# The dislocation-free surface zone of a graded GaAsP layer

## Model and conventions

A model GaAsP graded layer for a light emitter has thickness $h$ and lies on a thick substrate that does not bend. Height $z$ runs from the substrate ($z=0$) to the surface ($z=h$). Without dislocations the layer would carry the equal biaxial strain $f'z$. Strain is counted positive in the sense of this misfit, so $f'>0$.

Two orthogonal arrays of misfit dislocations each have density $\rho(z)\ge 0$ per area of cross-section. Each line relieves the material above it through its effective Burgers component $b_\text{eff}>0$:

$$\varepsilon(z)=f'z-b_\text{eff}\int_0^z\rho\,dz'.$$

With a uniform biaxial modulus $M$ and a line energy $E_d$ per length that does not depend on depth, the energy per film area is

$$U=\int_0^h\left(M\varepsilon^2+2E_d\,\rho\right)dz.$$

Adding lines at height $z$ to both arrays changes $U$, per added line density (lines per length) in each array, by

$$G(z)=2E_d-2Mb_\text{eff}\int_z^h\varepsilon\,dz'.$$

## Wrong attempt

**This derivation is wrong.**

1. At equilibrium, adding a line costs nothing: $G(z)=0$ for all $0<z<h$.
2. Differentiating gives $2Mb_\text{eff}\,\varepsilon(z)=0$, so $\varepsilon=0$ throughout.
3. Hence $\rho=f'/b_\text{eff}$ up to the surface, the clean zone has zero width, and the surface strain is zero.

## Symptom

Put $\varepsilon=0$ back into $G$. The result is $G=2E_d>0$, which contradicts line 1. Every line costs energy and, at zero strain, relieves none to first order.

## Faulty line

Line 1 is at fault. Since $\rho$ cannot be negative, equilibrium requires $G=0$ where $\rho>0$, but $G\ge0$ where $\rho=0$. At the surface the integral vanishes and $G(h)=2E_d>0$, so a zone below the surface must be free of dislocations.

## Mended derivation

Let the clean zone have width $w\le h$. Below it $G=0$ holds at every height, so $\varepsilon=0$ and $\rho=f'/b_\text{eff}$. Inside it no further relief is added, so with $s=z-(h-w)$ the strain is $\varepsilon=f's$.

At the bottom of the zone $G=0$ gives

$$E_d=Mb_\text{eff}\int_0^w f's\,ds=\tfrac12Mb_\text{eff}f'w^2,$$

$$\boxed{w=\sqrt{\frac{2E_d}{Mb_\text{eff}f'}},\qquad \varepsilon(h)=f'w}$$

Inside the zone $G=Mb_\text{eff}f's^2\ge0$, as required. Because $U$ is convex in $\rho$, these conditions establish the minimum.

Clearing the top thickness $t$ of the wrong arrangement changes its energy by

$$\Delta U(t)=\tfrac13Mf'^2t^3-\frac{2E_df't}{b_\text{eff}}.$$

This is lowest at $t=w$, where $\Delta U=-4E_df'w/(3b_\text{eff})$.

## Size of the error

The model layer has these assumed parameters:

| Quantity | Value |
|---|---|
| $h$ | 10 µm |
| $f'$ | 1000 m⁻¹ |
| $M$ | 120 GPa |
| $b_\text{eff}$ | 0.2 nm |
| $E_d$ | 8 × 10⁻⁹ J/m |

| Result | Wrong | Mended |
|---|---|---|
| Clean zone width | 0 | 0.816 µm |
| Surface strain | 0 | 0.0816 % |
| Surface stress $M\varepsilon(h)$ | 0 | 98.0 MPa |

The wrong attempt thus misses the entire surface strain. It also places $f'w/b_\text{eff}$ = 4.08 superfluous lines per µm in each array, and its energy is too high by 0.0435 J/m².

How thick a zone below the surface should be cleared of dislocations? The plot shows $\Delta U(t)$ with $f'$, $M$, $b_\text{eff}$ and $E_d$ fixed at the assumed values of the model layer. The energy falls from the wrong arrangement at $t=0$ to its minimum at $t=w$, then rises, and clearing more than 1.41 µm is worse than clearing nothing.

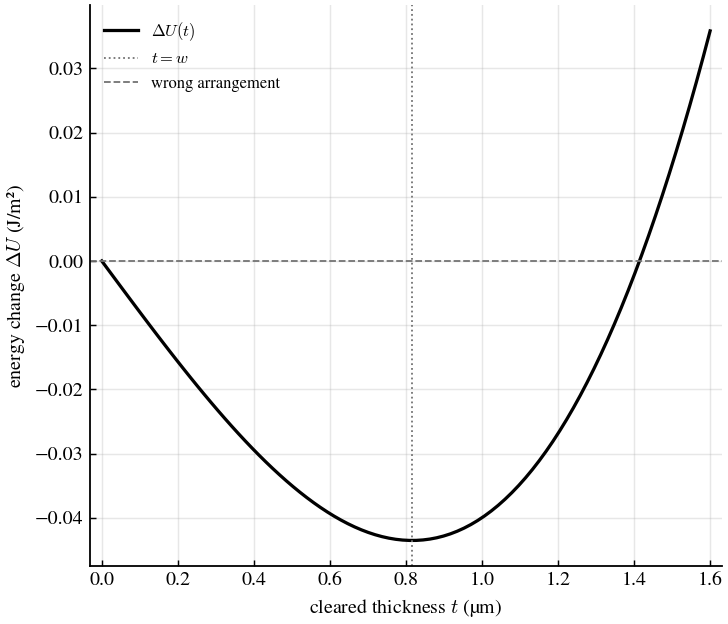

